Lim-Fossum threshold plateaus and transition width of a fully depleted film

STATEMENT

A p-type semiconductor film lies between a front oxide and a back oxide, and each oxide carries a gate. Csi, Cox and Cbox are the capacitances per area of the film, the front oxide and the back oxide. φF is the Fermi potential of the film. As the back-gate voltage VB rises, the front threshold VT stays on an upper plateau while the back surface is accumulated, falls linearly while that surface is depleted, and stays on a lower plateau once it is inverted. The two spans are

VT(acc) − VT(inv) = 2φF Csi/Cox

VB(inv) − VB(acc) = 2φF (1 + Csi/Cbox)

and the line between the plateaus has the slope

dVT/dVB = −Csi Cbox/[Cox (Csi + Cbox)].

CONVENTIONS AND PREMISES

Geometry. All quantities depend on the depth x alone, with x = 0 at the front surface and x = d at the back surface. The film has permittivity ε, so Csi = ε/d. A prime denotes a derivative with respect to x.

Potential. Source and drain are at zero volts, and both gate voltages are counted from them. Electrons and holes share one Fermi level and obey Boltzmann statistics. With q > 0 the elementary charge, φt = kT/q the thermal voltage and NA the acceptor density, the origin of the potential ψ is chosen so that

p = NA exp(−ψ/φt),  n = NA exp[(ψ − 2φF)/φt].

Thus p = NA at ψ = 0 and n = NA at ψ = 2φF. The product np = ni² gives φF = φt ln(NA/ni), where ni is the intrinsic density.

Charge. Inside the film the space charge is that of the ionised acceptors. Mobile carriers enter as sheets of charge per area, σf at the front surface and σb at the back surface.

Back surface. For 0 < ψb < 2φF the back surface is depleted and σb = 0. In accumulation ψb is held at 0 by a hole sheet, σb ≥ 0. In inversion ψb is held at 2φF by an electron sheet, σb ≤ 0.

Front threshold. VT is the front-gate voltage at which ψf = 2φF with σf = 0.

Gates. Each gate is an equipotential plane. The constants VFf and VFb are the front and back gate voltages that give zero potential at the adjoining surface when no displacement enters the film there and no mobile sheet is present. They include the work functions and a bias-independent oxide charge.

PROBLEM 1. DISPLACEMENT ENTERING THE FILM

The density of ionised acceptors is N(x), and the surface potentials are ψf and ψb. Find the displacement that enters the film from the front, Df = −εψ′(0), and from the back, Db = εψ′(d).

Solution

Df = Csi(ψf − ψb) + q ∫₀ᵈ N(x)(1 − x/d) dx

Db = Csi(ψb − ψf) + q ∫₀ᵈ N(x)(x/d) dx

For a uniform density N = NA each integral term equals QN/2, where QN = qNA d.

Proof. The acceptor charge density is −qN, so Poisson's equation reads ψ″ = qN/ε. Multiply it by d − x and integrate by parts:

∫₀ᵈ (d − x)ψ″ dx = −dψ′(0) + ψb − ψf.

The left side equals (q/ε) ∫₀ᵈ (d − x)N dx. Multiplication by ε/d and solution for −εψ′(0) give Df. Multiplying Poisson's equation by x instead gives

∫₀ᵈ xψ″ dx = dψ′(d) − ψb + ψf,

and the same multiplication by ε/d gives Db. The sum Df + Db is q ∫₀ᵈ N dx, as Gauss's law requires. For uniform N both weights, 1 − x/d and x/d, integrate to d/2.

PROBLEM 2. THE TWO GATE EQUATIONS

For a uniformly doped, fully ionised film, express the front-gate voltage VG and the back-gate voltage VB by the surface potentials and the mobile sheets.

Solution

VG = VFf + ψf + [Csi(ψf − ψb) + QN/2 − σf]/Cox

VB = VFb + ψb + [Csi(ψb − ψf) + QN/2 − σb]/Cbox

Proof. Gauss's law at the front surface states that the displacement leaving the surface into the film exceeds the one arriving through the oxide by the sheet charge σf. The bias-dependent displacement in the front oxide, counted towards the film, is therefore Df − σf, and it produces the voltage drop (Df − σf)/Cox. The contribution of the fixed oxide charge is a constant by linearity and is contained in VFf. Hence

VG = VFf + ψf + (Df − σf)/Cox.

Inserting Df from Problem 1 gives the first equation. The same argument at the back surface, with Db and σb, gives the second.

The sheet σb does not appear in the front equation. The back surface acts on the front gate through ψb, and this is what produces the plateaus.

PROBLEM 3. THE TWO PLATEAUS

Find the front threshold with the back surface accumulated and with it inverted, and the difference between the two.

Solution

VT(acc) = VFf + 2φF(1 + Csi/Cox) + QN/(2Cox)

VT(inv) = VFf + 2φF + QN/(2Cox)

VT(acc) − VT(inv) = 2φF Csi/Cox

Proof. At front threshold ψf = 2φF and σf = 0. The front equation becomes

VT = VFf + 2φF + [Csi(2φF − ψb) + QN/2]/Cox.

Accumulation sets ψb = 0 and gives the first line. Inversion sets ψb = 2φF, removes the term with Csi and gives the second line. Subtraction gives the third.

Neither value contains VB, so each is a plateau. On a plateau a further change of VB changes σb. With ψb and ψf fixed, the back equation gives

σb = −Cbox[VB − VB(edge)],

where VB(edge) is the back-gate voltage at which σb = 0. Below the accumulation edge σb is positive, the charge of holes. Above the inversion edge it is negative, the charge of electrons. Both signs agree with the premises.

The doping charge QN cancels from the difference. For a non-uniform but bias-independent profile N(x), QN/2 is replaced in both thresholds by the same integral from Problem 1, which cancels as well.

PROBLEM 4. THE WIDTH OF THE TRANSITION

With the front surface held at threshold, find the back-gate voltages at which accumulation ends and inversion begins, and the interval between them.

Solution

VB(acc) = VFb − 2φF Csi/Cbox + QN/(2Cbox)

VB(inv) = VFb + 2φF + QN/(2Cbox)

VB(inv) − VB(acc) = 2φF(1 + Csi/Cbox)

Proof. At both edges σb = 0 and ψf = 2φF, so the back equation reads

VB = VFb + ψb + [Csi(ψb − 2φF) + QN/2]/Cbox.

The accumulation edge has ψb = 0, and the inversion edge has ψb = 2φF. Insertion gives the first two lines, and subtraction gives the third.

The interval has two parts. The rise of the back surface potential itself takes 2φF. The displacement entering the film from the back rises by 2φF Csi over the same interval, and the back oxide needs the additional voltage 2φF Csi/Cbox to carry it.

PROBLEM 5. THE LINE BETWEEN THE PLATEAUS

Find VT for a depleted back surface, and combine the three regions into one formula.

Solution

For VB(acc) ≤ VB ≤ VB(inv),

VT = VT(acc) − [Csi Cbox/(Cox(Csi + Cbox))] [VB − VB(acc)].

For every VB,

VT = VT(acc) − (Csi/Cox) ψb,
ψb = min{2φF, max{0, Cbox[VB − VB(acc)]/(Csi + Cbox)}}.

Proof. With σb = 0, subtract the accumulation-edge value of the back equation from its value at general ψb:

VB − VB(acc) = ψb(1 + Csi/Cbox).

Hence ψb = Cbox[VB − VB(acc)]/(Csi + Cbox). The front equation at threshold gives VT = VT(acc) − (Csi/Cox)ψb. Insertion proves the linear law. The limits 0 and 2φF in the second formula express the holding of ψb in accumulation and in inversion.

The slope multiplied by the width of Problem 4 is

−[Csi Cbox/(Cox(Csi + Cbox))] · 2φF(Csi + Cbox)/Cbox = −2φF Csi/Cox.

This is the drop from the upper to the lower plateau, so the three pieces join continuously.

PROBLEM 6. THE CONDITION ON THE FILM

Find the condition under which the potential stays between 0 and 2φF throughout the film, at front threshold and for every back state.

Solution

The condition is VN ≤ 2φF, where VN = qNA d²/(2ε). Equivalently,

d ≤ √[4εφF/(qNA)].

Proof. Let u = 1 − x/d, so u = 0 at the back and u = 1 at the front. The potential with the required surface values is

ψ = ψb(1 − u) + 2φF u − VN u(1 − u).

Its second derivative with respect to x is 2VN/d² = qNA/ε, so it satisfies Poisson's equation. The first two terms form a weighted mean of ψb and 2φF and do not exceed 2φF. The last term is not positive. Thus ψ ≤ 2φF.

For the lower limit, use ψb ≥ 0 and VN u(1 − u) ≤ VN u:

ψ ≥ u(2φF − VN).

The right side is non-negative when VN ≤ 2φF. If VN > 2φF, take ψb = 0. Then ψ = u[2φF − VN(1 − u)] is negative at sufficiently small positive u. The condition is therefore both sufficient and necessary.

PROBLEM 7. INCOMPLETE IONISATION

At low temperature acceptors near an accumulated surface can be neutral. Let the ionised fraction be

f = 1/(1 + p/p₁),  p₁ = (Nv/g) exp[−EA/(kT)],

where Nv is the effective density of states of the valence band, g the degeneracy factor and EA the acceptor energy above the valence-band edge. Keep the surface potentials at their stated values and let VN < 2φF. Bound the changes of the plateau difference and of the transition width.

Solution

Put s = 2φF − VN and η = ln(NA/p₁). Then

|change of VT(acc) − VT(inv)| ≤ (QN/Cox)(φt/s)² J₁

|change of VB(inv) − VB(acc)| ≤ (QN/Cbox)(φt/s) J₀

with J₀ = ln(1 + e^η) and J₁ = ∫₀^∞ y/(1 + e^(y − η)) dy.

Proof. Let ψ be the potential for full ionisation and ψ* the one for the ionised density fNA, with the same surface values. Their difference δ = ψ* − ψ satisfies δ″ = −qNA(1 − f)/ε ≤ 0 and vanishes at both surfaces. It is concave, so δ ≥ 0 and ψ* ≥ ψ. Problem 6 gives ψ ≥ su, hence ψ* ≥ su in both back states.

The neutral fraction is 1 − f = 1/[1 + exp(ψ*/φt − η)], which falls as ψ* rises. Therefore

1 − f ≤ 1/[1 + exp(su/φt − η)].

By Problem 1 the missing acceptor charge lowers each threshold by (QN/Cox) ∫₀¹ u(1 − f) du. Substitute y = su/φt and extend the upper limit to infinity. The lowering then lies between 0 and (QN/Cox)(φt/s)² J₁. The plateau difference changes by the difference of two such lowerings, so its magnitude obeys the same bound.

Each back-gate edge is lowered by (QN/Cbox) ∫₀¹ (1 − u)(1 − f) du. Use 1 − u ≤ 1 and the same substitution. The remaining integral is ∫₀^∞ dy/(1 + e^(y − η)) = ln(1 + e^η), which proves the second bound.

PROBLEM 8. A FILM AT LOW TEMPERATURE

A film of thickness 60 nm has NA = 5 × 10¹⁶ cm⁻³ and is held at 77 K. The other parameters are assumed and define a model device:

Relative permittivity of the film: 12
Relative permittivity of both oxides: 4
Front oxide thickness: 5 nm
Back oxide thickness: 100 nm
Energy gap Eg: 1.2 eV
Effective density of states Nm, equal for both bands: 3 × 10¹⁸ cm⁻³
Acceptor energy EA: 50 meV
Acceptor degeneracy factor g: 4

Find the plateaus, the transition and the threshold at VB = VFb, and bound the effect of incomplete ionisation on the two spans.

Solution

Going from back inversion to back accumulation raises the front threshold by 0.286 V. The linear region spans a back-gate interval of 6.874 V. These are results of the model device.

Fermi potential. Boltzmann statistics give ni = Nm exp[−Eg/(2kT)], and therefore

φF = Eg/(2q) − φt ln(Nm/NA).

With φt = 6.64 mV this gives φF = 0.573 V and 2φF = 1.146 V.

Film condition. VN = 0.136 V, which is smaller than 2φF. The condition of Problem 6 holds, and its largest permitted thickness is 174 nm.

Capacitance ratios. Each capacitance per area is permittivity divided by thickness. The ratios are Csi/Cox = 0.250 and Csi/Cbox = 5.

Plateaus. Problem 3 gives

VT(acc) − VFf = 1.466 V
VT(inv) − VFf = 1.180 V

Their difference is 2φF Csi/Cox = 0.286 V.

Transition. Problem 4 gives

VB(acc) − VFb = -5.050 V
VB(inv) − VFb = 1.824 V

Their difference is 2φF(1 + Csi/Cbox) = 6.874 V. Within this interval VT falls by 41.7 mV for each volt added to VB.

The combined formula of Problem 5 is plotted here as VT − VFf against VB − VFb for the model device, with the film thickness fixed at 60 nm, the doping at 5 × 10¹⁶ cm⁻³, the temperature at 77 K and the front and back oxides at 5 nm and 100 nm. The threshold stays on the upper plateau up to the accumulation edge, falls linearly between the two marked edges, and stays on the lower plateau beyond the inversion edge.

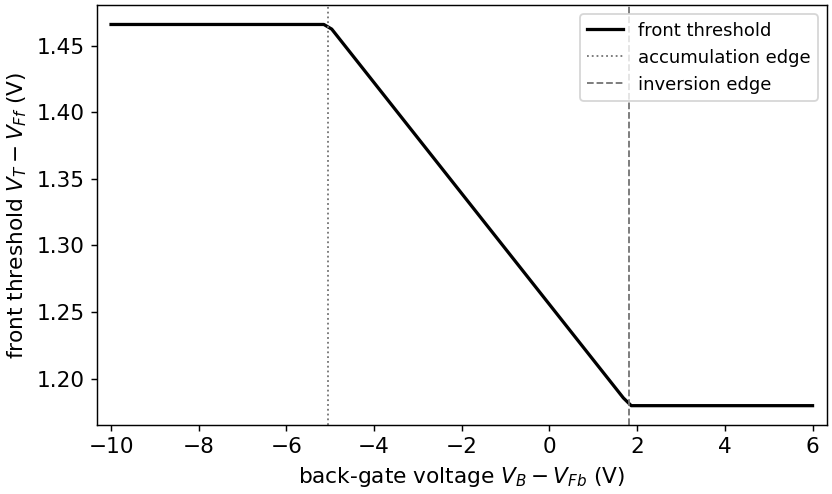

Threshold at VB = VFb. Zero lies between the two edge values, so the back surface is depleted. Problem 5 gives ψb = 0.842 V and VT − VFf = 1.256 V.

Incomplete ionisation. With Nv = Nm, the bounds of Problem 7 are 0.039 mV for the plateau difference and 43 mV for the transition width. The first is less than one thousandth of the plateau difference, and the second is less than one hundredth of the transition width.